\section{Second-layer limit on the size of monolayer WSe$_2$ islands: an inverse problem}

A monolayer island grown by atomic layer deposition gains area at its edge, and all the area it has gained is open to the nucleation of a second layer. We infer the rates of these two processes from island radii and counts, and from the rates we obtain the radius up to which an island remains a monolayer, together with its error.

\subsection*{Data and problem}

Four samples of WSe$_2$ islands are grown on widely spaced seeds, with one recipe at one raised temperature, for different numbers of cycles $n_i$. On each sample $M=400$ islands are inspected. The table lists their mean radius $r_i$ and the number $K_i$ that carry a second layer. The values are made for this exercise, so the results describe the model and are not measured properties of WSe$_2$.

\begin{center}
\begin{tabular}{cccc}
\hline
$i$ & $n_i$ & $r_i$ (nm) & $K_i$ \\
\hline
1 & 40 & 18.9 & 15 \\
2 & 80 & 36.1 & 89 \\
3 & 120 & 55.8 & 245 \\
4 & 160 & 73.2 & 349 \\
\hline
\end{tabular}
\end{center}

Each $r_i$ has an independent standard error $\sigma_r=0.6$ nm. In addition, the length scale of the microscope has a relative standard error $s=2\,\%$, common to all radii. The task is to find the edge advance $w$ per cycle, the second-layer nucleation rate $J$ per area per cycle, and the median island radius $r_{\mathrm m}$ at the first second-layer nucleation.

\subsection*{Forward model}

We adopt three premises.
\begin{enumerate}
\item Each island is a disc that starts from zero radius at $n=0$ and has radius $r=wn$, whether or not it carries a second layer. Islands do not touch.
\item Second-layer nuclei form on the basal plane as a Poisson process with constant, uniform $J$, independently on different islands. A nucleus is detected as soon as it forms.
\item Edge advance and nucleation are spread evenly over each cycle, so that $n$ is a continuous variable.
\end{enumerate}
Let $P(n)$ be the probability that an island is still a monolayer. In an interval $\mathrm dn$ it acquires a nucleus with probability $J\pi w^2n^2\,\mathrm dn$, so $\mathrm dP/\mathrm dn=-J\pi w^2n^2P$. With $P(0)=1$,
\begin{equation}
P=e^{-\Lambda},\qquad
\Lambda=Bn^3=\frac{\pi Jr^3}{3w},\qquad
B=\frac{\pi Jw^2}{3}.
\label{eq:sl-survival}
\end{equation}
Half of the islands have acquired a second layer when $\Lambda=\ln 2$. The median radius is therefore
\begin{equation}
r_{\mathrm m}=\left(\frac{3w\ln 2}{\pi J}\right)^{1/3}
=w\left(\frac{\ln 2}{B}\right)^{1/3}.
\label{eq:sl-median}
\end{equation}
The radii determine $w$, while the counts determine $B$ without any length measurement. We take the reading errors to be independent of the counts, which makes the estimates of $w$ and $B$ independent. Errors are propagated to first order and treated as Gaussian, and $\epsilon_x$ denotes the standard error of $\ln x$, that is, the relative error of $x$.

\subsection*{Edge advance from the radii}

Minimising $\chi_r^2=\sum_i(r_i-wn_i)^2/\sigma_r^2$ gives an estimate that is linear in the $r_i$. The independent errors add in quadrature, and an error of scale multiplies all radii, and hence $w$, by one factor:
\begin{equation}
w=\frac{\sum_i n_ir_i}{\sum_i n_i^2},\qquad
\epsilon_w^2=\frac{\sigma_r^2}{w^2\sum_i n_i^2}+s^2 .
\label{eq:sl-w}
\end{equation}
The result is $w=(0.459\pm0.010)$ nm per cycle. The first term alone amounts to a relative error of $0.60\,\%$, and both together give $\epsilon_w=2.1\,\%$. The minimum is $\chi_r^2=3.5$ for three degrees of freedom.

\subsection*{Nucleation from the counts}

The count $K_i$ is binomial with probability $q=1-e^{-\Lambda}$, so the observed fraction $K_i/M$ has variance $q(1-q)/M$. Inverting Eq.~\eqref{eq:sl-survival} gives
\begin{equation}
\Lambda_i=-\ln\left(1-\frac{K_i}{M}\right),\qquad y_i=\ln\Lambda_i .
\end{equation}
Since $\mathrm dy/\mathrm dq=1/[(1-q)\Lambda]$, the variance of $y_i$ is $1/g_i$, with the weight
\begin{equation}
g_i=\frac{M\Lambda_i^2}{e^{\Lambda_i}-1},
\label{eq:sl-weight}
\end{equation}
which we evaluate at the observed $\Lambda_i$. Each sample supplies its own estimate $\Lambda_i/n_i^3$ of $B$:

\begin{center}
\begin{tabular}{cccc}
\hline
$n_i$ & $\Lambda_i$ & $\Lambda_i/n_i^3$ & $g_i$ \\
\hline
40 & $0.0382$ & $5.97 \times 10^{-7}$ & $15.0$ \\
80 & $0.252$ & $4.92 \times 10^{-7}$ & $88.5$ \\
120 & $0.948$ & $5.49 \times 10^{-7}$ & $227$ \\
160 & $2.06$ & $5.03 \times 10^{-7}$ & $248$ \\
\hline
\end{tabular}
\end{center}

With $x_i=\ln n_i$ and $G=\sum_i g_i$, the minimum of $\chi_B^2=\sum_i g_i(y_i-3x_i-\ln B)^2$ lies at
\begin{equation}
\ln B=\frac1G\sum_i g_i(y_i-3x_i),\qquad \epsilon_B=G^{-1/2}.
\label{eq:sl-B}
\end{equation}
This gives $B=5.21 \times 10^{-7}$ and $\epsilon_B=4.2\,\%$, with $\chi_B^2=1.5$ for three degrees of freedom. Both $\chi^2$ values lie within one standard deviation, $\sqrt6$, of their expectation 3.

The counts also test the second premise. A nucleation rate proportional to the perimeter would give $\Lambda\propto n^2$, and a constant rate at a single site, such as the seed, would give $\Lambda\propto n$. Fitting $\Lambda\propto n^p$ with the same weights and with $\bar x=\sum_i g_ix_i/G$ yields
\begin{equation}
p=\frac{\sum_i g_i(x_i-\bar x)y_i}{\sum_i g_i(x_i-\bar x)^2},\qquad
\sigma_p^2=\frac{1}{\sum_i g_i(x_i-\bar x)^2}.
\end{equation}
The value $p=2.95\pm0.14$ is within one standard error of 3 and more than six standard errors above both alternatives.

To assess the third premise, suppose instead that each cycle advances the edge first and nucleates afterwards, or the reverse. Then $\Lambda=\pi Jw^2\sum_k k^2$, with $k$ running from 1 to $n$ or from 0 to $n-1$, so that
\begin{equation}
\Lambda=Bn^3\left(1\pm\frac1n\right)\left(1\pm\frac1{2n}\right),
\end{equation}
where the upper signs belong to the first order of events. Subtracting the logarithm of the two extra factors from each $y_i$ in Eq.~\eqref{eq:sl-B} shifts $\ln B$ by $-0.013$ or $+0.013$. Both shifts are smaller in magnitude than $\epsilon_B$.

\subsection*{Errors of the rate and of the median radius}

From $J=3B/(\pi w^2)$ and Eq.~\eqref{eq:sl-median}, small changes obey
\begin{equation}
\delta\ln J=\delta\ln B-2\,\delta\ln w,\qquad
\delta\ln r_{\mathrm m}=\delta\ln w-\tfrac13\,\delta\ln B .
\end{equation}
Because $w$ and $B$ are independent,
\begin{equation}
\epsilon_J^2=\epsilon_B^2+4\epsilon_w^2,\qquad
\epsilon_{r_{\mathrm m}}^2=\epsilon_w^2+\tfrac19\epsilon_B^2 .
\label{eq:sl-errors}
\end{equation}
The nucleation rate is $J=2.36 \times 10^{8}$ cm$^{-2}$ per cycle, with $\epsilon_J=5.9\,\%$. The median radius is
\begin{equation}
r_{\mathrm m}=(50.5\pm1.3)\ \mathrm{nm},
\end{equation}
with $\epsilon_{r_{\mathrm m}}=2.5\,\%$, and it is reached after $110$ cycles.

The estimates of $w$ and $J$ are correlated, with $\operatorname{cov}(\ln w,\ln J)=-2\epsilon_w^2$. Propagation through the first form of Eq.~\eqref{eq:sl-median} must include this covariance:
\begin{equation}
\epsilon_{r_{\mathrm m}}^2=\tfrac19\left[\epsilon_w^2+\epsilon_J^2-2\operatorname{cov}(\ln w,\ln J)\right],
\end{equation}
which reproduces Eq.~\eqref{eq:sl-errors}. Omitting it would lower the variance by $4\epsilon_w^2/9$ and give too small an error, $2.1\,\%$. A scale error enters $w/J$ with the third power, so it passes through the cube root undiminished. Here it supplies $64\,\%$ of the variance of $r_{\mathrm m}$.

Equation~\eqref{eq:sl-weight} also shows where counting is most informative. The weight is greatest at the positive root of $\Lambda=2(1-e^{-\Lambda})$, namely $\Lambda=1.59$, which corresponds to $145$ cycles. Counting all $4M$ islands there would give $\epsilon_B=3.1\,\%$ and, at unchanged $\epsilon_w$, $\epsilon_{r_{\mathrm m}}=2.3\,\%$. Removing the scale error from the present data would gain more, giving $\epsilon_{r_{\mathrm m}}=1.5\,\%$.

\subsection*{The size limit}

To express the rates in lattice units we use the compiled lattice constant of hexagonal 2H-WSe$_2$ at 300 K, $a=3.282$~\AA{} (arXiv:1605.07067). Lattice rows are $\sqrt3\,a/2$ apart, and a basal unit cell has the area $\sqrt3\,a^2/2$. The edge thus advances by $1.62$ rows per cycle, while the nucleation rate is $2.2 \times 10^{-7}$ per cell per cycle.

If a fraction $f$ of the islands may carry a second layer, Eq.~\eqref{eq:sl-survival} limits the radius to
\begin{equation}
r_f=\left[\frac{3w}{\pi J}\ln\frac1{1-f}\right]^{1/3}
=r_{\mathrm m}\left[\frac{-\ln(1-f)}{\ln 2}\right]^{1/3},
\end{equation}
which has the same relative error as $r_{\mathrm m}$. For $f=5\,\%$ the limit is $r_f=(21.2\pm0.5)$ nm. At any fixed $f$, doubling the radius of the monolayer islands requires an eightfold increase of the ratio $w/J$.

The plot below shows the fraction of islands with a second layer, $1-\exp[-\pi Jr^3/(3w)]$, against the radius for the fitted $w=0.459$ nm per cycle and $J=2.36 \times 10^{8}$ cm$^{-2}$ per cycle, together with the four observed fractions $K_i/M$, which lie close to the curve. The fraction grows as $r^3$ at first, reaches $5\,\%$ at $r_f=21.2$ nm and passes one half at $r_{\mathrm m}=50.5$ nm. Both radii lie within the range covered by the samples.

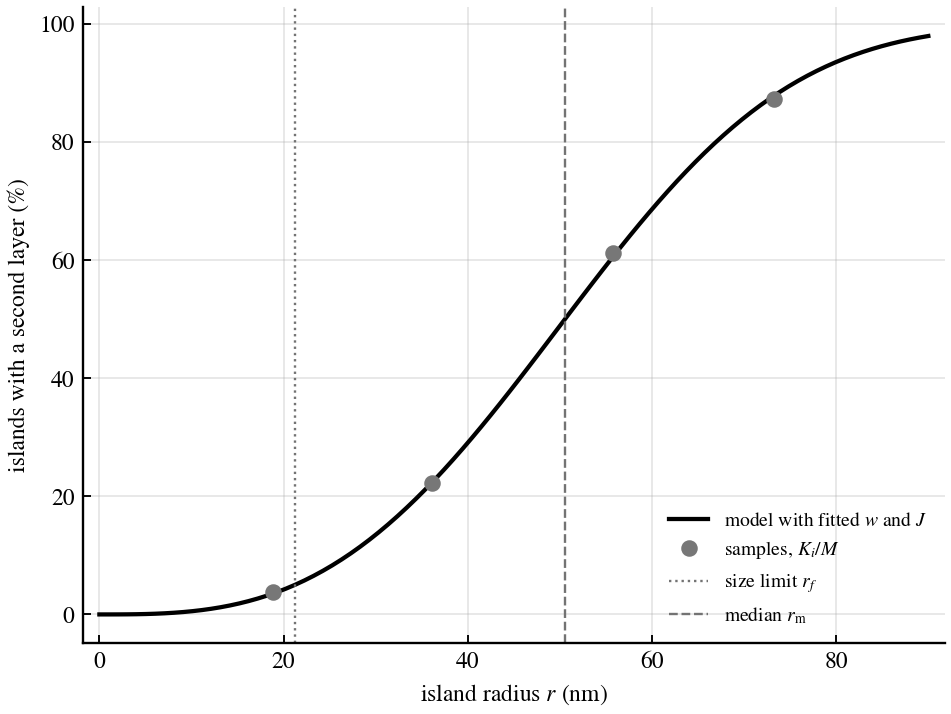

